# Silicon capacity of a chlorinated gas

At equilibrium with solid silicon, a gas of fixed temperature, pressure and Cl/H ratio holds a definite number of silicon atoms per chlorine atom. The example is a model equilibrium at 1200 K with Cl/H = 0.054, using thermochemical data close to those of the Si–H–Cl system.

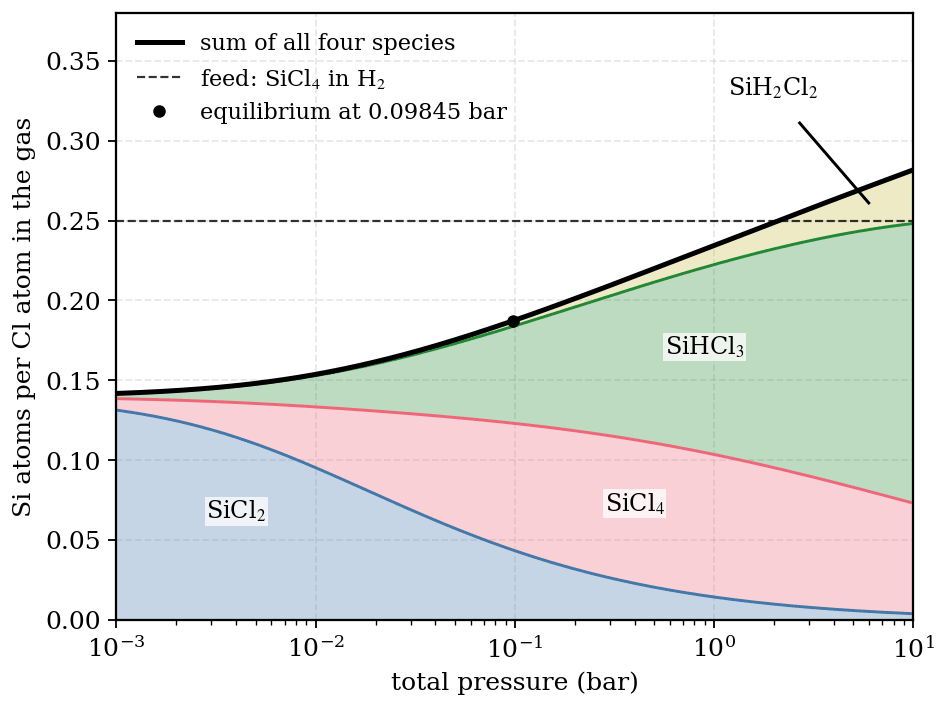

**Dashed line.** The feed, SiCl₄ in H₂, brings one Si per four Cl.

**Black curve.** This is the capacity. Where it lies below the dashed line, the gas must shed silicon (deposition); where it lies above, the gas takes silicon up (etching). The crossing marks the pressure at which the feed does neither.

**Dot.** Its height, about 0.19, gives the equilibrium yield: $1 - 0.19/0.25 \approx 0.24$ of the silicon supplied is deposited.

**Bands.** A band's thickness times the Cl atoms in its molecule is that species' share of the chlorine. At the left edge, SiCl₂ accounts for $2 \times 0.13 = 0.26$, and the thin bands add only a few hundredths. The remaining 0.7 or so is HCl, which carries no silicon and so has no band.

Compression draws on this reserve: reactions such as $\mathrm{Si + 3\,HCl \rightleftharpoons SiHCl_3 + H_2}$ reduce the number of gas molecules, and the green band widens.

Timing: the calculation behind this took 0.63 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
